Dear colleague,

Each silicon atom that you remove with O₂, HF and trimethylaluminium costs at least 1 O₂, 4 HF and 4 Al(CH₃)₃, provided that the products are Si(CH₃)₄, water and AlF(CH₃)₂ and that the surface returns to the same state after each cycle. I shall get these numbers first from a count of atoms, then from a four-state model of the surface solved in closed form, and then turn them into doses for your batch of 25 wafers.

The general statement

I write Me for CH₃ and count every aluminium compound as a monomer. A cycle is a pulse of O₂, a pulse of HF and a pulse of AlMe₃, in that order, each followed by a purge that takes away all gas. The dose D of a reactant is the number of molecules supplied in its pulse divided by the area being etched. A silicon atom counts as removed when it leaves in the gas. If n is the atom density of the silicon and Δ the etch per cycle, nΔ atoms are removed per unit area and cycle.

There are two premises. The first is that the gaseous products are SiMe₄, H₂O and AlFMe₂ and nothing else. The second is a steady state: the modified layer on the silicon has the same amount and composition at the end of a cycle as at its start. The net change per silicon atom then has the form

Si + x O₂ + y HF + z AlMe₃ → SiMe₄ + v H₂O + w AlFMe₂.

Aluminium gives z = w, and carbon gives 3z = 4 + 2w, so z = w = 4. Fluorine gives y = w = 4. The hydrogen outside the methyl groups gives y = 2v, so v = 2, and oxygen gives 2x = v, so x = 1. The balance thus has a single solution,

Si + O₂ + 4 HF + 4 AlMe₃ → SiMe₄ + 2 H₂O + 4 AlFMe₂.   (1)

A pulse cannot consume more than it supplies, and therefore

D(O₂) ≥ nΔ,   D(HF) ≥ 4nΔ,   D(AlMe₃) ≥ 4nΔ.   (2)

This is the floor. The model will add the value of Δ, the division of the AlMe₃ between its two tasks, and what happens before the steady state is reached.

A cell with four states

Divide the surface into identical, independent cells, σ of them per unit area. Each cell processes three silicon atoms at a time, the smallest number for which the conversion reaction below has whole coefficients. Three atoms per cell make a thickness ℓ = 3σ/n. A cell has one state for each solid in the sequence: state 1 is bare silicon, state 2 is 3 SiO₂, state 3 is 2 Al₂O₃, and state 4 is 4 AlF₃. Four reactions join the states into a ring:

Reaction 1, oxidation, 1 → 2:   3 Si + 3 O₂ → 3 SiO₂
Reaction 2, conversion, 2 → 3:   3 SiO₂ + 4 AlMe₃ → 2 Al₂O₃ + 3 SiMe₄
Reaction 3, fluorination, 3 → 4:   2 Al₂O₃ + 12 HF → 4 AlF₃ + 6 H₂O
Reaction 4, ligand exchange, 4 → 1:   4 AlF₃ + 8 AlMe₃ → 12 AlFMe₂

Reaction 4 uncovers the next three silicon atoms. No other reaction takes place in the model. A cell in state k that meets the pulse of the right gas reacts with probability qₖ, where 0 < qₖ ≤ 1, and otherwise stays as it is. The O₂ pulse drives reaction 1, the HF pulse drives reaction 3, and the AlMe₃ pulse drives reactions 2 and 4 side by side on different cells.

Let p₁, p₂, p₃, p₄ be the fractions of cells in the four states at the start of a cycle, and let jₖ be the fraction that undergoes reaction k during that cycle. The AlMe₃ pulse comes last, so it also finds the cells that have just been oxidised or fluorinated:

j₁ = q₁p₁,   j₃ = q₃p₃,   j₂ = q₂(p₂ + j₁),   j₄ = q₄(p₄ + j₃).   (3)

The next cycle starts from

p₁′ = p₁ + j₄ − j₁,   p₂′ = p₂ + j₁ − j₂,
p₃′ = p₃ + j₂ − j₃,   p₄′ = p₄ + j₃ − j₄.   (4)

In one cycle the average cell consumes 3j₁ O₂, 12j₃ HF and 4j₂ + 8j₄ AlMe₃, and it gives off 3j₂ silicon atoms.

The solution

In the steady state pₖ′ = pₖ, and (4) makes all four jₖ equal. Call the common value J. Solving (3) for the fractions gives

p₁ = J/q₁,   p₂ = J(1/q₂ − 1),   p₃ = J/q₃,   p₄ = J(1/q₄ − 1).   (5)

These must add up to 1, which fixes J and with it the etch per cycle:

1/J = 1/q₁ + 1/q₂ + 1/q₃ + 1/q₄ − 2,   Δ = 3σJ/n = ℓJ.   (6)

Since each 1/qₖ is at least 1, J is at most 1/2: a cell needs two AlMe₃ pulses to go round the ring, one to convert its oxide and a later one to remove its fluoride. When every qₖ is below 1, each state can be reached from every other and a cell can also stay where it is. The Perron–Frobenius theorem then guarantees that repeated cycles approach (5) from any starting surface.

Now divide the consumption by the 3J silicon atoms removed. The O₂ comes to 3J/3J = 1 and the HF to 12J/3J = 4. The AlMe₃ comes to 4J/3J = 4/3 for converting SiO₂ and 8J/3J = 8/3 for removing AlF₃, together 4. The model reproduces (1), and all four probabilities have cancelled. An incomplete reaction lowers the etch per cycle and the consumption per cycle by the same factor.

The division into 4/3 and 8/3 is information that (1) does not contain, because it depends on the route through Al₂O₃ and AlF₃. It does not depend on the rate law (3): the equality of the jₖ came from (4), which expresses nothing but the bookkeeping of the four reactions.

Numbers for the batch

I assume a model solid with the round density n = 5.0 × 10²² cm⁻³ and an assumed cell density σ = 3.0 × 10¹⁴ cm⁻², so that ℓ = 0.180 nm. I also assume q₁ = 0.6, q₂ = 0.8, q₃ = 0.9 and q₄ = 0.7. The thicknesses and doses that follow belong to this model.

Equation (6) gives J = 0.289, so a cell takes 3.46 cycles on average to go round the ring, and Δ = 0.0521 nm. By (5), a cycle starts with the fractions p₁ = 0.482, p₂ = 0.072, p₃ = 0.321 and p₄ = 0.124.

Take your 25 wafers to be flat, 300 mm in diameter and etched on both faces, so that the area is A = 3.53 m². I assume that all cells see the same pulses and that the reactor walls consume nothing. With molecular masses of 32 amu for O₂, 20 amu for HF and 72 amu for AlMe₃, the floors per cycle, first per unit area and then for the whole batch, are:

O₂: 2.60 × 10¹⁴ cm⁻², or 0.0153 mmol, or 0.489 mg
HF: 1.04 × 10¹⁵ cm⁻², or 0.0611 mmol, or 1.22 mg
AlMe₃: 1.04 × 10¹⁵ cm⁻², or 0.0611 mmol, or 4.40 mg

Of the AlMe₃, 1.47 mg converts oxide and 2.93 mg removes fluoride.

Suppose that the AlMe₃ pulse is a single fill of a closed reactor with an ideal gas of monomers. For an assumed free volume V = 0.05 m³ and an assumed temperature T = 550 K, the floor becomes a condition on the partial pressure P of the fill,

P ≥ 4nΔA k_B T/V,   (7)

where k_B is Boltzmann's constant. For the flat wafers the right side is 5.59 Pa. Now pattern the front faces so that their area grows by an assumed factor of 10, and leave the backs flat. The area becomes 19.4 m², and the same Δ requires 30.7 Pa. An assumed fill of 15 Pa lies above the floor for the flat batch and below it for the patterned one. On the patterned batch that fill cannot sustain the probabilities I assumed, however long you hold it.

Reaching the floor

To see what that fill does achieve, let the supply set the probabilities of the AlMe₃ pulse. Keep q₁ and q₃, give reactions 2 and 4 a common probability u, and hold the pulse until either the gas or the reactive cells run out. The supply per cell is g = D(AlMe₃)/σ. Complete reaction would take W = 4(p₂ + j₁) + 8(p₄ + j₃) molecules per cell, so u is the smaller of 1 and g/W.

In the steady state the pulse consumes 12J molecules per cell. If u < 1, the gas is used up and J = g/12. Inserting this in (6) with q₂ = q₄ = u gives

u = 2/(12/g − 1/q₁ − 1/q₃ + 2).   (8)

This is below 1 when g is below g₀ = 12/(1/q₁ + 1/q₃). For g ≥ g₀ we have u = 1, and (6) gives J = g₀/12. The two cases combine into

Δ = min[ D(AlMe₃)/(4n), ℓg₀/12 ].   (9)

The etch per cycle rises along a straight line of slope 1/(4n) and then stays constant. Along the rising part the AlMe₃ inequality in (2) is an equality, so the coefficient 4 cannot be replaced by a larger one under our premises.

With our numbers g₀ = 4.32. The fill of 15 Pa gives the flat batch g = 9.32, which is on the plateau: Δ = 0.0648 nm, and 46.4 % of the AlMe₃ is consumed. It gives the patterned batch g = 1.69, which is on the rising part: u = 0.317, Δ = 0.0254 nm, and all of the AlMe₃ is consumed.

Both batches climb along straight lines to the same plateau, but the flat one reaches it at 6.96 Pa and the patterned one only at 38.3 Pa, on either side of the fill of 15 Pa. The curves show (9) against the pressure P of the fill, with q₁ = 0.6, q₃ = 0.9, V = 0.05 m³ and T = 550 K held fixed. They pass through the earlier Δ = 0.0521 nm exactly at the floors given by (7), 5.59 Pa and 30.7 Pa.

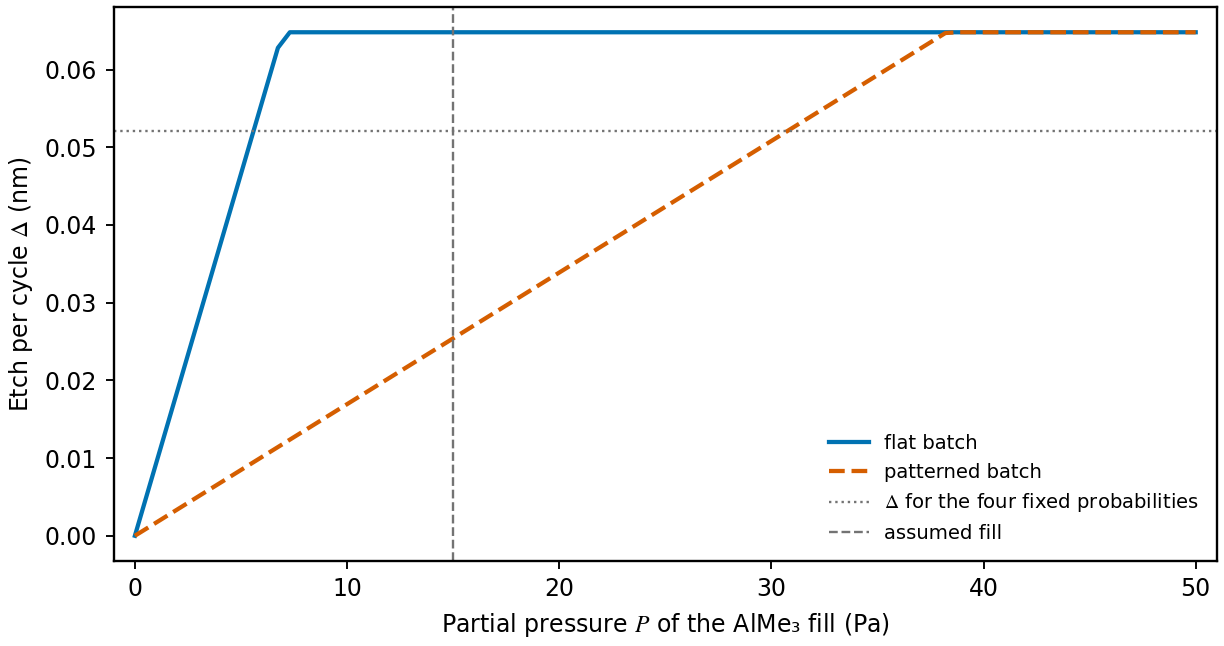

The first cycles

The model also shows why the steady state is a premise. Return to the four fixed probabilities and start from bare silicon, p₁ = 1. Let Nₖ be the sum of jₖ over the cycles run so far. Summing (4) gives N₁ − N₂ = p₂, N₂ − N₃ = p₃ and N₃ − N₄ = p₄, with the fractions taken after the last cycle. Per cell, R = 3N₂ silicon atoms have been removed, and 3N₁ O₂, 12N₃ HF and 4N₂ + 8N₄ AlMe₃ have been consumed. Eliminating the Nₖ gives the accumulated consumption per silicon atom:

O₂: 1 + 3p₂/R,   HF: 4 − 12p₃/R,   AlMe₃: 4 − 8(p₃ + p₄)/R.   (10)

The extra oxygen sits in oxide that has not yet been converted. The missing HF and AlMe₃ are what the Al₂O₃ and AlF₃ still on the surface will need for their removal. After the first cycle the three ratios are 1/q₂, 0 and 4/3, since the first HF pulse finds no Al₂O₃ and the first AlMe₃ pulse finds no AlF₃. Iterating (3) and (4) gives, in the same order:

after 2 cycles: 1.09, 2.25, 2.38
after 8 cycles: 1.03, 3.48, 3.52
after 32 cycles: 1.01, 3.86, 3.87

The depth removed is h = Rℓ/3, and neither p₃ nor p₃ + p₄ can exceed 1. By (10), the consumption per silicon atom is therefore at least 4(1 − ℓ/h) for HF and at least 4(1 − 2ℓ/(3h)) for AlMe₃. Both bounds tend to 4 as the depth grows. After 32 cycles h = 1.70 nm, and they stand at 3.58 and 3.72.

The list of products

The count of atoms shows in the same way what the first premise contributes. Allow ξ molecules of methane per silicon atom as a further product. The carbon balance becomes 3z = 4 + 2w + ξ and the hydrogen balance y = 2v + ξ, while the others are unchanged. The solution is x = 1 and y = z = 4 + ξ. Methane adds equally to the consumption of HF and AlMe₃, and (2) still holds.

Suppose instead that no methane forms, but that the silicon product carries α fluorine atoms in place of methyl groups and the aluminium product carries β, with α from 0 to 4 and β equal to 1 or 2. Aluminium still gives z = w. Carbon gives 3z = 4 − α + (3 − β)w, so z = (4 − α)/β. Fluorine gives y = α + βw = 4, and hydrogen and oxygen then give x = 1. The floors for O₂ and HF survive this change of products, while the floor for AlMe₃ is lower for every choice other than α = 0, β = 1. If you find a steady etch that consumes fewer than 4 AlMe₃ per silicon atom, you can conclude that something other than SiMe₄, H₂O, AlFMe₂ and methane is being formed.

With best wishes